# Germanium consumption and thickness expansion in germanide formation

A metal film of thickness $t_\mathrm{M}$ that is completely converted to the germanide $\mathrm{M}_a\mathrm{Ge}_b$ consumes a germanium layer of thickness

$$t_\mathrm{Ge}=t_\mathrm{M}\,\frac{b}{a}\,\frac{V_\mathrm{Ge}}{V_\mathrm{M}}$$

and leaves a germanide layer of thickness

$$t_\mathrm{f}=t_\mathrm{M}\,\frac{V_\mathrm{f}}{a\,V_\mathrm{M}} .$$

Here $V_\mathrm{M}$ and $V_\mathrm{Ge}$ are the volumes per atom in the metal and in the germanium, and $V_\mathrm{f}$ is the volume per formula unit $\mathrm{M}_a\mathrm{Ge}_b$. Both results follow from counting atoms under a fixed area. The same count gives the position of the new surface, the metal thickness that a thin germanium layer can convert, and the effect of an intermediate phase.

## Premises and conventions

1. **Fixed area.** All layers are flat and uniform and cover the same area $A$ before and after the reaction. No atoms cross the side faces of the column above and below $A$.
2. **Dense phases of fixed composition.** Metal, germanium and germanide contain no voids. Each has one composition and one volume per atom or formula unit throughout its layer.
3. **Closed system.** No metal or germanium is lost to the gas, to a cap or to another layer, and no metal dissolves in the remaining germanium.
4. **Complete conversion.** At the end every metal atom belongs to the germanide, and the germanium layer was thick enough to supply the partners.
5. **Flat recess.** Germanium is removed from the top of its layer. The germanium that remains does not move and serves as the frame of reference for heights.

The volumes are those of the phases as they lie in the stack, including any strain. All volumes and thicknesses refer to one temperature. The indexes $a$ and $b$ are positive, and $t_\mathrm{Ge}$ denotes the thickness *consumed*, not the thickness of the whole germanium layer.

## Step 1: count the metal atoms

By premise 1 the metal occupies the volume $A\,t_\mathrm{M}$. By premise 2 each atom accounts for the volume $V_\mathrm{M}$. The number of metal atoms is therefore

$$N_\mathrm{M}=\frac{A\,t_\mathrm{M}}{V_\mathrm{M}} .$$

Per unit area this is $t_\mathrm{M}/V_\mathrm{M}$, the areal density of metal atoms. It is the quantity that the reaction conserves; the metal thickness itself is not conserved.

## Step 2: count the formula units and the germanium atoms

One formula unit contains $a$ metal atoms. By premises 3 and 4 all $N_\mathrm{M}$ metal atoms end up in formula units, so the number of these units is

$$N_\mathrm{f}=\frac{N_\mathrm{M}}{a}=\frac{A\,t_\mathrm{M}}{a\,V_\mathrm{M}} .$$

Each unit also contains $b$ germanium atoms. The germanide thus holds

$$N_\mathrm{Ge}=b\,N_\mathrm{f}=\frac{b}{a}\,\frac{A\,t_\mathrm{M}}{V_\mathrm{M}}$$

germanium atoms. By premise 3 all of them came from the germanium layer.

## Step 3: turn the counts into thicknesses

Before the reaction, the $N_\mathrm{Ge}$ atoms filled the volume $N_\mathrm{Ge}V_\mathrm{Ge}$ in the germanium layer. By premises 1 and 5 this volume was a slab of area $A$ and thickness $t_\mathrm{Ge}$. Hence

$$A\,t_\mathrm{Ge}=N_\mathrm{Ge}V_\mathrm{Ge}
\quad\Rightarrow\quad
t_\mathrm{Ge}=t_\mathrm{M}\,\frac{b}{a}\,\frac{V_\mathrm{Ge}}{V_\mathrm{M}} .$$

After the reaction, the $N_\mathrm{f}$ formula units fill a slab of the same area and of thickness $t_\mathrm{f}$:

$$A\,t_\mathrm{f}=N_\mathrm{f}V_\mathrm{f}
\quad\Rightarrow\quad
t_\mathrm{f}=t_\mathrm{M}\,\frac{V_\mathrm{f}}{a\,V_\mathrm{M}} .$$

The area cancels in both lines. Because it is fixed, the whole change of volume appears in the thickness, and the ratio $t_\mathrm{f}/t_\mathrm{M}$ equals the ratio of volumes, not its cube root.

The volume $V_\mathrm{f}$ belongs to the whole formula unit. The factor $a$ in the denominator of $t_\mathrm{f}$ converts it to a volume per metal atom. Writing the same compound with doubled indexes doubles $a$, $b$ and $V_\mathrm{f}$ together, so neither thickness changes.

Dividing the two results removes the metal:

$$\frac{t_\mathrm{Ge}}{t_\mathrm{f}}=\frac{b\,V_\mathrm{Ge}}{V_\mathrm{f}} .$$

A required germanide thickness thus fixes the germanium consumption without reference to $V_\mathrm{M}$. The metal film to deposit for it is $t_\mathrm{M}=t_\mathrm{f}\,aV_\mathrm{M}/V_\mathrm{f}$.

## Where the surfaces end up

Let $z=0$ be the original boundary between germanium and metal, with $z$ positive towards the metal. At the start the free surface is at $z=t_\mathrm{M}$.

At the end the germanium has receded by $t_\mathrm{Ge}$, so the lower face of the germanide is at $z=-t_\mathrm{Ge}$. Its upper face lies $t_\mathrm{f}$ higher, at

$$h=t_\mathrm{f}-t_\mathrm{Ge}=\frac{t_\mathrm{M}}{a\,V_\mathrm{M}}\left(V_\mathrm{f}-b\,V_\mathrm{Ge}\right).$$

If $V_\mathrm{f}>b\,V_\mathrm{Ge}$, the germanide protrudes above the original germanium surface. If $V_\mathrm{f}<b\,V_\mathrm{Ge}$, it ends below that surface.

The change in height of the whole stack is a different quantity, since the metal film was part of the stack at the start:

$$\Delta=h-t_\mathrm{M}=\frac{t_\mathrm{M}}{a\,V_\mathrm{M}}\,\Delta V,
\qquad
\Delta V=V_\mathrm{f}-a\,V_\mathrm{M}-b\,V_\mathrm{Ge} .$$

$\Delta V$ is the reaction volume per formula unit: the volume of the product minus that of the reactants. Three comparisons must therefore be kept apart:

- $t_\mathrm{f}$ against $t_\mathrm{M}$ tells whether the germanide is thicker than the metal film it replaces.
- $h$ against zero tells whether the germanide protrudes above the original germanium surface.
- $\Delta$ against zero tells whether the stack as a whole grows or shrinks.

A germanide can be thicker than the metal film while the stack shrinks. This happens when $aV_\mathrm{M}<V_\mathrm{f}<aV_\mathrm{M}+bV_\mathrm{Ge}$.

## Partial conversion

Suppose for this section that a single germanide layer, already of the final composition, grows between the germanium and the metal. Let $u$ be the metal thickness consumed so far, with $0\le u\le t_\mathrm{M}$. Steps 1 to 3 apply to the consumed slab alone, with $u$ in place of $t_\mathrm{M}$. The consumed germanium $g$ and the germanide thickness $s$ are

$$g(u)=u\,\frac{b\,V_\mathrm{Ge}}{a\,V_\mathrm{M}},\qquad
s(u)=u\,\frac{V_\mathrm{f}}{a\,V_\mathrm{M}} .$$

The stack now has these boundaries:

- germanium to germanide at $z=-g$,
- germanide to metal at $z=s-g$,
- free metal surface at $z=s-g+t_\mathrm{M}-u$.

Inserting $g$ and $s$ in the last position gives

$$z_\mathrm{top}(u)=t_\mathrm{M}+u\,\frac{V_\mathrm{f}-a\,V_\mathrm{M}-b\,V_\mathrm{Ge}}{a\,V_\mathrm{M}}
=t_\mathrm{M}+u\,\frac{\Delta V}{a\,V_\mathrm{M}} .$$

The free surface moves in proportion to the consumed metal, and at $u=t_\mathrm{M}$ it reaches $z=h$, as found above.

Integrating the atomic densities over depth checks the boundaries. Let the germanium layer initially extend from $z=-d$ to $z=0$. The germanium count per area is then

$$\int_{-d}^{-g}\frac{\mathrm{d}z}{V_\mathrm{Ge}}+\int_{-g}^{s-g}\frac{b\,\mathrm{d}z}{V_\mathrm{f}}
=\frac{d-g}{V_\mathrm{Ge}}+\frac{b\,s}{V_\mathrm{f}}=\frac{d}{V_\mathrm{Ge}},$$

because $b\,s/V_\mathrm{f}=b\,u/(aV_\mathrm{M})=g/V_\mathrm{Ge}$. The metal count per area is

$$\frac{a\,s}{V_\mathrm{f}}+\frac{t_\mathrm{M}-u}{V_\mathrm{M}}=\frac{u}{V_\mathrm{M}}+\frac{t_\mathrm{M}-u}{V_\mathrm{M}}=\frac{t_\mathrm{M}}{V_\mathrm{M}} .$$

Both equal their initial values at every stage $u$.

## A germanium layer of finite thickness

A germanium layer of thickness $d$ can supply at most $A\,d/V_\mathrm{Ge}$ atoms. Complete conversion needs $N_\mathrm{Ge}$ of them, so $t_\mathrm{Ge}\le d$ is required. Solved for the metal thickness, this reads

$$t_\mathrm{M}\le d\,\frac{a}{b}\,\frac{V_\mathrm{M}}{V_\mathrm{Ge}} .$$

When the condition holds, a germanium thickness $d-t_\mathrm{Ge}$ remains under the germanide. When it is violated, there are fewer than $b/a$ germanium atoms per metal atom. Premise 4 then cannot be met, and the formula for $t_\mathrm{f}$ does not apply.

## An intermediate phase does not change the totals

Suppose that the metal first converts completely to $\mathrm{M}_p\mathrm{Ge}_q$, with volume $V_1$ per formula unit, and that this layer then converts completely to $\mathrm{M}_a\mathrm{Ge}_b$.

The first stage consumes germanium of thickness

$$t_\mathrm{Ge}^{(1)}=t_\mathrm{M}\,\frac{q}{p}\,\frac{V_\mathrm{Ge}}{V_\mathrm{M}}$$

and leaves a layer of thickness $t_1=t_\mathrm{M}V_1/(pV_\mathrm{M})$.

For the second stage, count per unit area. The intermediate layer has $t_1/V_1$ formula units, with $p\,t_1/V_1$ metal atoms and $q\,t_1/V_1$ germanium atoms. The final phase needs $b/a$ germanium atoms per metal atom. The germanium still to be supplied has the thickness

$$t_\mathrm{Ge}^{(2)}=V_\mathrm{Ge}\,\frac{t_1}{V_1}\left(\frac{b\,p}{a}-q\right)
=t_\mathrm{M}\,\frac{V_\mathrm{Ge}}{V_\mathrm{M}}\left(\frac{b}{a}-\frac{q}{p}\right),$$

where $t_1/V_1=t_\mathrm{M}/(pV_\mathrm{M})$ was used. In the sum the terms with $q/p$ cancel:

$$t_\mathrm{Ge}^{(1)}+t_\mathrm{Ge}^{(2)}=t_\mathrm{M}\,\frac{b}{a}\,\frac{V_\mathrm{Ge}}{V_\mathrm{M}} .$$

This is the direct result. The final thickness is also the same, since the metal count, and with it $N_\mathrm{f}$, is unchanged. The intermediate volume $V_1$ drops out of both totals. A negative $t_\mathrm{Ge}^{(2)}$, which occurs for $q/p>b/a$, means that the second stage returns germanium to the layer below.

## The same result from mass densities

Let $m_\mathrm{M}$ and $m_\mathrm{Ge}$ be the masses per atom. The mass densities of the three phases are

$$\rho_\mathrm{M}=\frac{m_\mathrm{M}}{V_\mathrm{M}},\qquad
\rho_\mathrm{Ge}=\frac{m_\mathrm{Ge}}{V_\mathrm{Ge}},\qquad
\rho_\mathrm{f}=\frac{a\,m_\mathrm{M}+b\,m_\mathrm{Ge}}{V_\mathrm{f}} .$$

Solving for the volumes and inserting them gives

$$t_\mathrm{Ge}=t_\mathrm{M}\,\frac{b\,m_\mathrm{Ge}}{a\,m_\mathrm{M}}\,\frac{\rho_\mathrm{M}}{\rho_\mathrm{Ge}},\qquad
t_\mathrm{f}=t_\mathrm{M}\,\frac{a\,m_\mathrm{M}+b\,m_\mathrm{Ge}}{a\,m_\mathrm{M}}\,\frac{\rho_\mathrm{M}}{\rho_\mathrm{f}} .$$

Multiplying each thickness by its density and comparing the terms yields

$$\rho_\mathrm{f}\,t_\mathrm{f}=\rho_\mathrm{M}\,t_\mathrm{M}+\rho_\mathrm{Ge}\,t_\mathrm{Ge} .$$

This is conservation of mass per unit area. Thicknesses do not obey such a sum rule unless $\Delta V=0$, because $t_\mathrm{f}-t_\mathrm{M}-t_\mathrm{Ge}=\Delta$.

## Sensitivity to the volumes

Let the volume per formula unit be changed from $V_\mathrm{f}$ to $(1+\varepsilon)V_\mathrm{f}$, with the other inputs held fixed. Then $t_\mathrm{f}$ changes by $\varepsilon\,t_\mathrm{f}$ and $t_\mathrm{Ge}$ stays the same. The surface position $h$ therefore also changes by $\varepsilon\,t_\mathrm{f}$. For $h\neq0$ its relative change is

$$\frac{\varepsilon\,t_\mathrm{f}}{h}=\varepsilon\,\frac{V_\mathrm{f}}{V_\mathrm{f}-b\,V_\mathrm{Ge}} .$$

When $V_\mathrm{f}$ and $bV_\mathrm{Ge}$ are close, the denominator is small and the relative change of $h$ is much larger than $\varepsilon$. The position $h$ vanishes at $\varepsilon=bV_\mathrm{Ge}/V_\mathrm{f}-1$.

## Numerical illustration: a titanium film forming TiGe₂

A titanium film of 20 nm converts completely to $\mathrm{TiGe}_2$, so $a=1$ and $b=2$. The volumes are assumed parameters of a model stack: $V_\mathrm{M}=$ 18 Å³ per titanium atom, $V_\mathrm{Ge}=$ 23 Å³ per germanium atom and $V_\mathrm{f}=$ 48 Å³ per formula unit. The lengths below are results of this model.

The film holds $t_\mathrm{M}/V_\mathrm{M}=$ 1.11 × 10¹⁷ titanium atoms per cm². Each takes two germanium atoms, which makes 2.22 × 10¹⁷ germanium atoms per cm². The formulas then give:

| Quantity | Formula for $a=1$, $b=2$ | Value in nm |
|---|---|---|
| Germanium consumed, $t_\mathrm{Ge}$ | $2\,t_\mathrm{M}V_\mathrm{Ge}/V_\mathrm{M}$ | 51.1 |
| Germanide thickness, $t_\mathrm{f}$ | $t_\mathrm{M}V_\mathrm{f}/V_\mathrm{M}$ | 53.3 |
| Germanide surface, $h$ | $t_\mathrm{f}-t_\mathrm{Ge}$ | 2.22 |
| Change in stack height, $\Delta$ | $h-t_\mathrm{M}$ | −17.8 |

The germanide is 2.67 times as thick as the titanium film, yet the stack as a whole shrinks, because $\Delta V=$ −16 Å³ is negative. Of the germanide thickness, 95.8 % lies below the original germanium surface. A germanium layer must be at least 51.1 nm thick for the conversion to be complete.

The consumed titanium thickness $u$ is varied from zero to the full 20 nm of the film, and the heights of the three boundaries are plotted for a single growing $\mathrm{TiGe}_2$ layer, with $V_\mathrm{M}=$ 18 Å³, $V_\mathrm{Ge}=$ 23 Å³ and $V_\mathrm{f}=$ 48 Å³ held fixed. The germanide grows almost entirely downwards into the germanium, while its upper face rises only slightly above the original germanium surface. The free surface sinks throughout and meets that upper face when the titanium is used up.

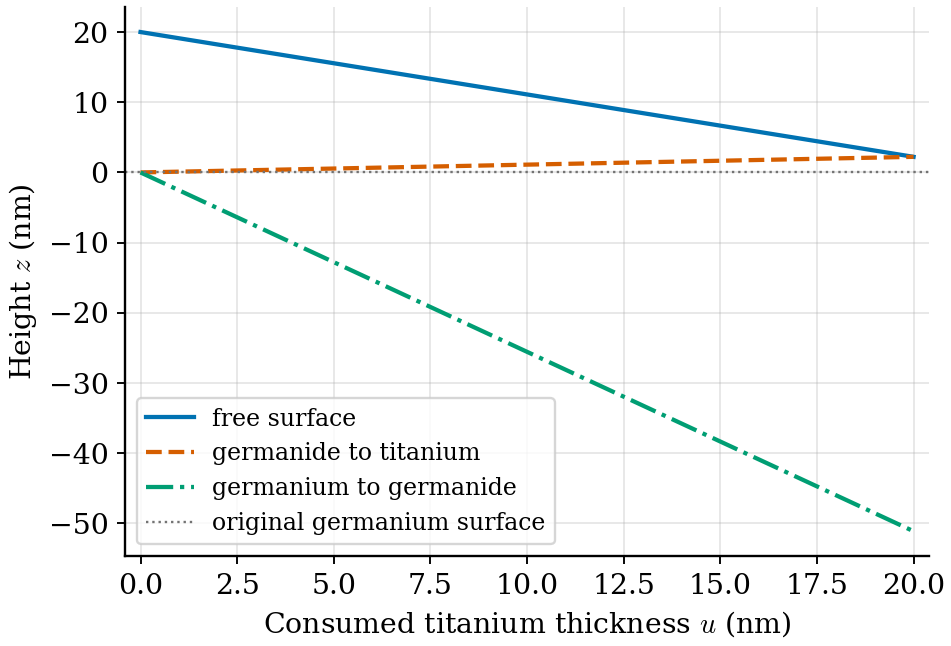

The protrusion $h$ is the small difference of two larger lengths. Raising the assumed $V_\mathrm{f}$ by 1 % raises $h$ by 0.533 nm, which is 24 % of its value. Lowering $V_\mathrm{f}$ by 4.17 % brings $h$ to zero. The consumed germanium thickness does not depend on $V_\mathrm{f}$ and stays at 51.1 nm in both cases.